QUADRUPOLE-TRACE TERM OF THE SURFACE POTENTIAL

QUESTION

A liquid of rigid neutral molecules has a planar surface facing vacuum. Molecule sites i carry charges qᵢ at body-fixed positions rᵢ, measured from a chosen molecular centre.

(a) Show that the surface potential is

χ = (1/ε₀) ∫ P(Z) dZ − (n/6ε₀) Σᵢ qᵢ rᵢ²,

where P is the dipole density normal to the surface and n is the bulk number density.
(b) Show how each term depends on the choice of centre, and that χ does not.
(c) Show that the second term is the difference between molecule-based and particle-based summation of the potential.
(d) Find the effect of spherical electron clouds.
(e) Evaluate the result for a three-charge model of liquid N₂.

PREMISES AND CONVENTIONS

SI units are used. The z axis is normal to the surface and points from vacuum into the liquid. The sign convention is χ = φ(liquid) − φ(vacuum). The potential φ(z) is the mean over thermal configurations and over the whole plane at height z, points inside molecules included.

1. Each molecule is rigid and neutral: Σᵢ qᵢ = 0. All its charges lie within a distance a of its centre.
2. Mean densities do not vary parallel to the surface. No molecule lies below some finite height.
3. Above a height z_b the liquid is in its bulk state: the density of centres is n, and every molecular orientation is equally probable.
4. There is no external field, so φ and dφ/dz are zero on the vacuum side.

Let Z be the height of a molecular centre and ζ the height of site i relative to that centre. Let fᵢ(Z, ζ) dζ be the number of molecules per volume with centre at Z and site i at a relative height between ζ and ζ + dζ. Integration over ζ counts every molecule once, whichever site is used:

∫ fᵢ(Z, ζ) dζ = n(Z) for every i.   (1)

The normal dipole density, with each molecular dipole assigned to the height of its centre, is

P(Z) = Σᵢ qᵢ ∫ ζ fᵢ(Z, ζ) dζ.   (2)

SOLUTION TO (a)

Step 1. Integrate Poisson's equation.

By premise 2 the averaged equation is one-dimensional: d²φ/dz² = −ρ(z)/ε₀, with ρ the mean charge density. Its solution with the vacuum conditions of premise 4 is

φ(L) = −(1/ε₀) ∫₋∞^L (L − z) ρ(z) dz.   (3)

Proof: one differentiation with respect to L gives φ′(L) = −(1/ε₀) ∫₋∞^L ρ dz, because the integrand vanishes at z = L. A second gives φ″(L) = −ρ(L)/ε₀. Both φ and φ′ vanish below the lowest charge. Since φ is zero in the vacuum, χ = φ(L) for L deep in the liquid.

Step 2. Express the potential through molecules.

A site at height z with relative height ζ belongs to a molecule centred at z − ζ. Hence

ρ(z) = Σᵢ qᵢ ∫ fᵢ(z − ζ, ζ) dζ.   (4)

Write (x)₊ for the function equal to x when x > 0 and to zero otherwise. Insert (4) in (3) and change the variable from z to Z = z − ζ:

φ(L) = −(1/ε₀) Σᵢ qᵢ ∫dZ ∫dζ fᵢ(Z, ζ) (L − Z − ζ)₊.   (5)

Step 3. Separate charge, dipole and remainder.

Put u = L − Z, and let θ(u) be 1 for u > 0 and 0 for u < 0. Define K by the identity

(u − ζ)₊ = (u)₊ − ζ θ(u) + K(u, ζ).   (6)

The function K follows by cases.

For ζ > 0:
 u < 0 gives K = 0;
 0 < u < ζ gives K = 0 − u + ζ = ζ − u;
 u > ζ gives K = (u − ζ) − u + ζ = 0.

For ζ < 0:
 u < ζ gives K = 0;
 ζ < u < 0 gives K = u − ζ;
 u > 0 gives K = (u − ζ) − u + ζ = 0.

In both cases K is a triangle-shaped area with base |ζ| and height |ζ|, so

∫ K(u, ζ) du = ζ²/2.   (7)

Step 4. Insert the three parts in (5).

Charge part: by (1) it is −(1/ε₀) (Σᵢ qᵢ) ∫ n(Z) (L − Z)₊ dZ. The integral is finite because the liquid has a lower edge, and the factor Σᵢ qᵢ is zero. This part vanishes.

Dipole part: the minus sign of (5) meets the minus sign of the second term in (6). With (2),

D = +(1/ε₀) ∫₋∞^L P(Z) dZ.   (8)

Remainder: K differs from zero for |L − Z| < |ζ| ≤ a at most. Choose L > z_b + a. Every molecule that contributes then lies in the bulk, where fᵢ does not depend on Z. The integral over Z is therefore given by (7), and the remainder is

B = −(1/ε₀) Σᵢ qᵢ ∫ fᵢ(bulk, ζ) (ζ²/2) dζ = −(n/2ε₀) Σᵢ qᵢ ⟨ζᵢ²⟩.   (9)

No multipole series has been truncated: (6) is an identity, and the charge distribution inside the molecule is arbitrary within premise 1.

Step 5. Average over orientations.

In the bulk the three Cartesian components of rᵢ have equal mean squares, whose sum is rᵢ². Thus ⟨ζᵢ²⟩ = rᵢ²/3. With the trace

T = Σᵢ qᵢ rᵢ²,

equation (9) becomes

B = −nT/(6ε₀).   (10)

The sum of (8) and (10) is the required result:

χ = D + B = (1/ε₀) ∫₋∞^L P(Z) dZ − (n/6ε₀) Σᵢ qᵢ rᵢ².   (11)

Step 6. Confirm that the potential has a plateau.

For Z > z_b isotropy gives ⟨ζᵢ⟩ = 0, and so P(Z) = 0. The integral in (11) no longer changes with L, and neither does B. Hence φ is constant in the bulk and φ′(L) = 0. By Step 1 this also means that the total charge per area between the vacuum and L is zero. Equation (3) then reduces to

χ = (1/ε₀) ∫₋∞^L z ρ(z) dz,   (12)

which serves as a check in part (e).

For a given molecule and a given centre, B is fixed by the bulk density n. The structure of the surface enters through D.

SOLUTION TO (b)

Move the centre by a body-fixed vector b, so that rᵢ becomes rᵢ − b. Let μ = Σᵢ qᵢ rᵢ be the molecular dipole vector. Neutrality leaves μ unchanged, while the trace becomes

T′ = Σᵢ qᵢ (rᵢ² − 2 b·rᵢ + b²) = T − 2 b·μ.   (13)

The last term in the bracket has dropped out because Σᵢ qᵢ = 0. From (10),

B′ = B + n b·μ/(3ε₀).   (14)

The dipolar term changes as well, because each dipole is now assigned to the height Z + b_z. A molecule is counted in (8) when Z + b_z < L instead of Z < L. For fixed b_z the change in the counted range of Z is

∫ [θ(L − Z − b_z) − θ(L − Z)] dZ = −b_z.

The molecules concerned lie near L, in the bulk. Their contribution is

D′ − D = −(n/ε₀) ⟨b_z μ_z⟩ = −n b·μ/(3ε₀).   (15)

The second equality holds because ⟨b_x μ_x⟩, ⟨b_y μ_y⟩ and ⟨b_z μ_z⟩ are equal in an isotropic liquid and add up to b·μ. Equations (14) and (15) cancel in the sum, so D′ + B′ = D + B.

For a polar molecule, a value of B therefore has a meaning once the centre is named. For a molecule with μ = 0, B itself is independent of the centre.

SOLUTION TO (c)

Take a point O deep in the liquid, for instance the middle of an uncharged solute. The potential at O due to the solvent can be summed in two ways with a cutoff radius R.

Particle-based sum φ_P: count every charge within R of O, whichever molecule it belongs to.
Molecule-based sum φ_M: count all charges of every molecule whose centre lies within R of O.

Additional premise: the solute changes the mean distribution of centres and orientations within a distance R_c of O, and leaves the uniform isotropic bulk distribution beyond it. Choose R > R_c + a.

Step 1. Remove the local structure.

Write the molecular distribution as the uniform isotropic one plus a local deviation confined to centres within R_c. All charges of the molecules in the deviation lie within R_c + a < R of O. Both sums count all of them, and the deviation contributes the same amount V to each. The difference φ_M − φ_P can therefore be calculated for the uniform isotropic distribution.

Step 2. Particle-based sum of the uniform part.

Its mean charge density is n Σᵢ qᵢ = 0 at every point. Its contribution to φ_P is zero, and

φ_P = V.   (16)

Step 3. Molecule-based sum of the uniform part.

Let s be the distance from O to a molecular centre. Averaging over orientations spreads charge qᵢ evenly over a sphere of radius rᵢ around the centre. With c the cosine of the angle between the two vectors,

½ ∫₋₁¹ dc / √(s² + rᵢ² + 2 s rᵢ c) = [(s + rᵢ) − |s − rᵢ|]/(2 s rᵢ) = 1/max(s, rᵢ).

The mean potential at O from one molecule is Σᵢ qᵢ/(4πε₀ max(s, rᵢ)). Subtract Σᵢ qᵢ/(4πε₀ s), which is zero by neutrality. Site i then contributes for s < rᵢ and not beyond:

n ∫₀^{rᵢ} 4πs² (qᵢ/4πε₀)(1/rᵢ − 1/s) ds = (n qᵢ/ε₀)(rᵢ²/3 − rᵢ²/2) = −n qᵢ rᵢ²/(6ε₀).

Summation over sites gives −nT/(6ε₀) = B. Therefore

φ_M = V + B,  φ_M − φ_P = B = −(n/6ε₀) Σᵢ qᵢ rᵢ².   (17)

The centre that defines the molecular cutoff must be the one used in T.

Step 4. Refer both sums to the vacuum.

Without the local deviation, the mean potential at O relative to vacuum is χ. The deviation adds V. The full potential at O is thus

φ(O) = χ + V = φ_P + χ = φ_M + D.   (18)

The particle-based sum needs the whole surface potential as its correction, and the molecule-based sum needs the dipolar part. A point charge Q placed at O while the liquid distribution is held fixed has the energy Qφ(O). If the corrections in (18) are omitted, the energies from the two sums differ by QB.

SOLUTION TO (d)

Equation (11) is linear in the charges, so a continuous charge distribution of finite extent may replace the point charges. Add to one atom of the molecule, at position R_A, a nucleus of charge +Z_A e and a spherical electron cloud of charge −Z_A e centred on it. Here e is the positive elementary charge. Let w² be the mean square distance of the cloud charge from the nucleus.

For a displacement v within the cloud, ⟨|R_A + v|²⟩ = R_A² + w², because ⟨v⟩ = 0. The atom changes the trace by

ΔT = Z_A e R_A² − Z_A e (R_A² + w²) = −Z_A e w².   (19)

The added dipole is zero. By Gauss's law the added field outside the cloud is zero too. If the distribution of centres and orientations is kept, D does not change, and

Δχ = +n Z_A e w²/(6ε₀) for each such atom in the molecule.   (20)

The shift is positive because the negative charge lies outside the positive charge. Two models with the same field outside the molecules can therefore have different surface potentials: χ contains the mean potential inside the molecules.

Check with a uniform cloud of radius b. Inside it, the potential of nucleus and cloud is

(Z_A e/4πε₀)[1/r − 3/(2b) + r²/(2b³)],

and outside it is zero. The mean potential of n such atoms per volume is n times the volume integral:

(n Z_A e/ε₀)(b²/2 − b²/2 + b²/10) = n Z_A e b²/(10ε₀).

For this cloud w² = 3b²/5, and (20) gives the same value.

SOLUTION TO (e)

Model. Each N₂ molecule carries a charge −xe at each nitrogen site and +2xe at the midpoint. The sites lie at a distance d on either side of the midpoint. The assumed parameters are x = 0.5, d = 0.55 Å and n = 17 nm⁻³. The results below belong to this model.

Step 1. Dipolar term.

About the midpoint, the two end charges have opposite relative heights ζ and −ζ. Their dipole contributions cancel for every orientation. Hence P(Z) = 0 at every height, even where the surface orders the molecules, and D = 0.

Step 2. Trace and surface potential.

The midpoint charge has r = 0, and the end charges have r = d:

T = −2xe d² = −0.3025 e Å².

Equation (11) gives

χ = B = −nT/(6ε₀) = n x e d²/(3ε₀) = 0.155 V.   (21)

Since μ = 0, part (b) shows that this value does not depend on the centre.

Step 3. Direct check of factor and sign.

Take a sharp surface: centres have density n for Z > 0 and zero for Z < 0, with isotropic orientations. The relative height of an end charge is then uniformly distributed between −d and d. The charge density is

ρ(z) = −2xen (z + d)/(2d) for −d < z < 0,
ρ(z) = +2xen (d − z)/(2d) for 0 < z < d,

and zero elsewhere. Each interval contributes 2xen d²/12 to ∫ z ρ dz. Equation (12) gives χ = 4xen d²/(12ε₀) = n x e d²/(3ε₀), in agreement with (21).

The potential rises only between z = −d and z = d, most steeply at z = 0, and then stays at the plateau χ = 0.155 V. The curve shows φ(z), obtained from (3) with this charge density, for the sharp isotropic surface with x = 0.5, d = 0.55 Å and n = 17 nm⁻³.

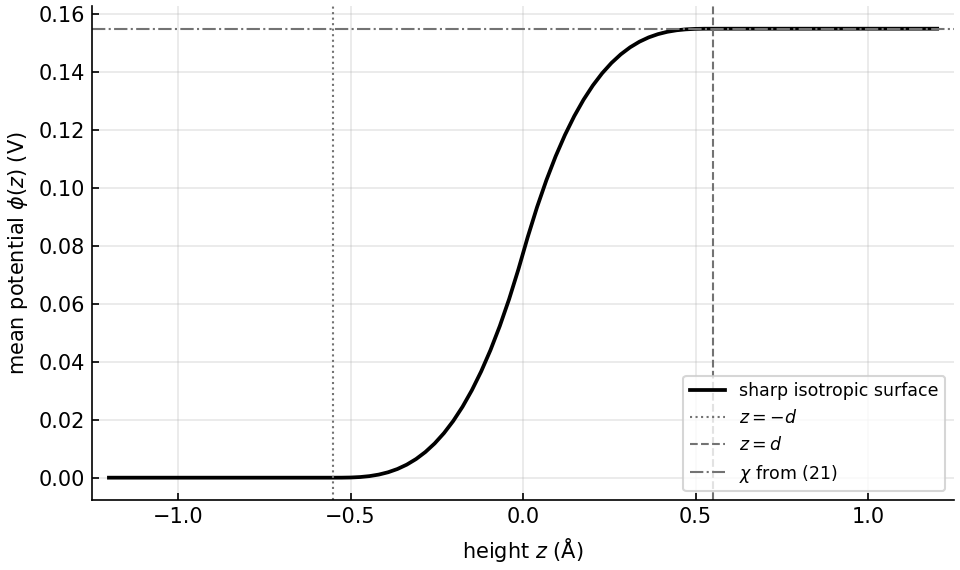

Step 4. Consequence for a charge in the liquid.

By (17), the molecule-based sum exceeds the particle-based sum by 0.155 V. For a charge +e at O with the liquid distribution held fixed, this is an energy difference of 15.0 kJ/mol. By (18) with D = 0, the molecule-based sum is already referred to the vacuum, while the particle-based sum requires the addition of χ.

Step 5. Electron clouds.

Keep the three charges and add to each nitrogen site a nucleus of charge +7e with a spherical cloud of charge −7e. The assumed mean square radius of the cloud is w² = 0.5 Å². With two such atoms per molecule, (19) gives

T = −2xe d² − 14e w² = −7.303 e Å²,

and (11) gives

χ = −nT/(6ε₀) = 3.74 V.

The field outside the clouds, the molecular distribution and D = 0 are the same in both versions. The surface potential of the model rises from 0.155 V to 3.74 V through the trace term.